# Solution key: the small-temperature-difference assumption in the four-moment heat flux

**Question.** A monatomic process gas at rest fills the gap between a heated stage ($x=0$, temperature $T_h$) and a wafer ($x=L$, temperature $T_c<T_h$). Both surfaces accommodate fully, and the gas consists of Maxwell molecules, so its viscosity is $\mu=\mu_0T/T_0$ with $T_0=(T_h+T_c)/2$. For a small temperature difference, Lees' two-stream closure gives

$$\frac1q=\frac1{q_{fm}}+\frac1{q_c},\qquad q_{fm}=p\,(T_h-T_c)\sqrt{\frac{2k}{\pi mT_0}},\qquad q_c=\frac{\kappa_0(T_h-T_c)}{L},$$

where $\kappa_0=\frac{15}{4}\frac km\mu_0$, $k$ is Boltzmann's constant, $m$ the atomic mass and $p$ the gas pressure.

(a) Show where the small difference enters. (b) Derive the first correction at fixed $p$, $T_0$ and $L$. (c) Evaluate it for $p=$ 10 Pa, $L=$ 2 mm, $T_h=$ 500 K, $T_c=$ 300 K and $m=$ 40 amu, with an assumed viscosity $\mu_0=$ 3.0 × 10⁻⁵ Pa s.

## (a) Where the assumption enters (10 marks)

**Moments.** Atoms with $v_x>0$ follow a half-Maxwellian with parameters $n_+,T_+$, and those with $v_x<0$ one with $n_-,T_-$. Put $a=\sqrt{T_+}$ and $b=\sqrt{T_-}$, and count $q$ positive towards the wafer. The half-range integrals give

- zero mass flux: $n_+a=n_-b\equiv g$;
- uniform normal stress: $p=\frac k2\,g(a+b)$;
- uniform energy flux: $q=2k\sqrt{\frac{k}{2\pi m}}\;g(a^2-b^2)=4p\sqrt{\frac{k}{2\pi m}}\,(a-b)$.

Hence $\beta=a-b$ is uniform. The gas temperature is

$$T=\frac{n_+T_++n_-T_-}{n_++n_-}=ab.$$

For Maxwell molecules at rest, collisions change the heat flux at the rate $-\frac{2p}{3\mu}q$. The fourth moment equation is therefore

$$\frac{d}{dx}\left[\frac{5k^2}{4m}\left(n_+T_+^2+n_-T_-^2\right)\right]=-\frac{2p}{3\mu}\,q .$$

Its bracket equals $\frac{5kp}{2m}(a^2-ab+b^2)=\frac{5kp}{2m}(\beta^2+T)$. Since $\beta$ is uniform,

$$q=-\frac{15}{4}\frac km\,\mu(T)\frac{dT}{dx}.$$

No small difference has been used so far.

**Boundaries.** Let $A=\sqrt{T_h}$ and $B=\sqrt{T_c}$. Full accommodation sets $a(0)=A$ and $b(L)=B$, so $T(0)=A(A-\beta)$ and $T(L)=B(B+\beta)$. Integration across the gap gives

$$qL=\frac{\kappa_0}{2T_0}\left[A^2(A-\beta)^2-B^2(B+\beta)^2\right].$$

Define $Q=4p\sqrt{k/(2\pi m)}\,(A-B)$, the free-molecular flux at finite difference, so that $\beta=(A-B)\,q/Q$. The bracket factorises, and with $A^4-B^4=2T_0(T_h-T_c)$,

$$\boxed{\frac q{q_c}=\left(1-\frac qQ\right)\left(1-\varepsilon\frac qQ\right),\qquad \varepsilon=\frac{(A-B)^2}{A^2+B^2}}$$

The root with $0<q/Q<1$ applies. The other root has $q/Q>1/\varepsilon$, which would make $b(0)=A-\beta$ negative.

The small difference enters twice: it replaces $Q$ by $q_{fm}$, and it sets $\varepsilon=0$. The boxed equation then becomes $q/q_c=1-q/q_{fm}$, which is the stated interpolation.

## (b) First correction (6 marks)

Let $\delta=(T_h-T_c)/(2T_0)$. Then

$$\frac{Q}{q_{fm}}=\frac{\sqrt{1+\delta}-\sqrt{1-\delta}}{\delta}=1+\frac{\delta^2}{8}+\dots,\qquad \varepsilon=1-\sqrt{1-\delta^2}=\frac{\delta^2}{2}+\dots$$

Let $r=q_{fm}/q_c$ and $z=q/q_{fm}$. The interpolation gives $z_0=1/(1+r)$. Insert $z=z_0(1+\eta)$ in the boxed equation and keep terms of order $\delta^2$:

$$(1+r)z_0\,\eta=\frac{\delta^2}{8}z_0-\frac{\delta^2}{2}z_0(1-z_0).$$

Since $(1+r)z_0=1$,

$$\boxed{\eta=\frac{\delta^2}{8}\,z_0\,(4z_0-3)}$$

There is no term linear in $\delta$. The correction raises the flux for $r<1/3$ and lowers it for $r>1/3$. For $r\to0$ it tends to $\delta^2/8$, the correction to the free-molecular flux; for $r\to\infty$ it vanishes.

## (c) Size in the gap (4 marks)

| Quantity | Value |
|---|---|
| $\delta$ | 0.250 |
| $q_{fm}$ | 1150 W/m² |
| $q_c$ | 2340 W/m² |
| $r$ | 0.492 |
| $z_0$ | 0.670 |
| Interpolated flux | 771.0 W/m² |
| First correction $\eta$ | −0.17 % |
| Flux from the full quadratic | 769.7 W/m² |
| Its relative change from the interpolation | −0.18 % |

Here $r>1/3$, so the correction is negative. The full quadratic confirms it: the two relative changes differ by less than one tenth of $|\eta|$. These values belong to the model gas with the assumed viscosity.

The relative change of the flux from the interpolation is plotted against $r$ at fixed $\delta=$ 0.250, from the full quadratic and from the first correction $\eta$. The two curves stay close together throughout: they are positive at small $r$, change sign near $r=1/3$ and return towards zero at large $r$. The gap of part (c) lies just beyond the sign change, and the flux is lowered more strongly at somewhat larger $r$.

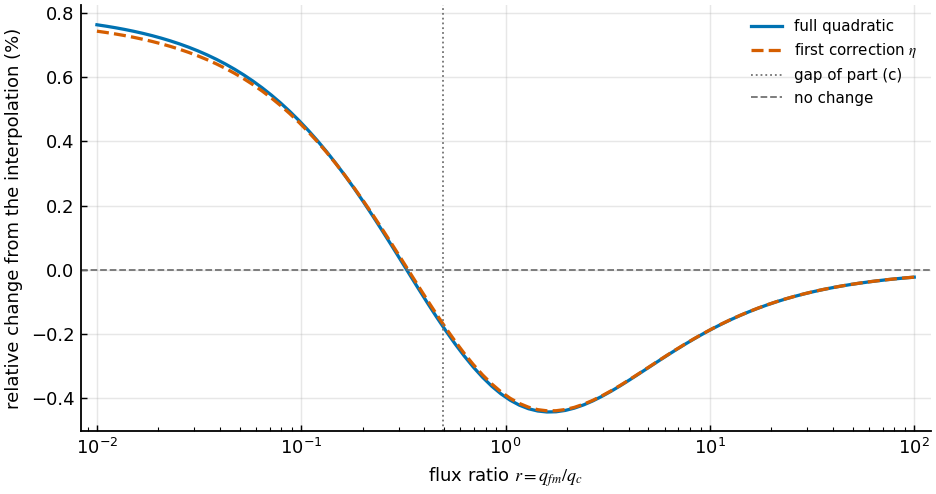

**Answer:** dropping the small-difference assumption changes the interpolated flux by −0.17 % at first non-vanishing order.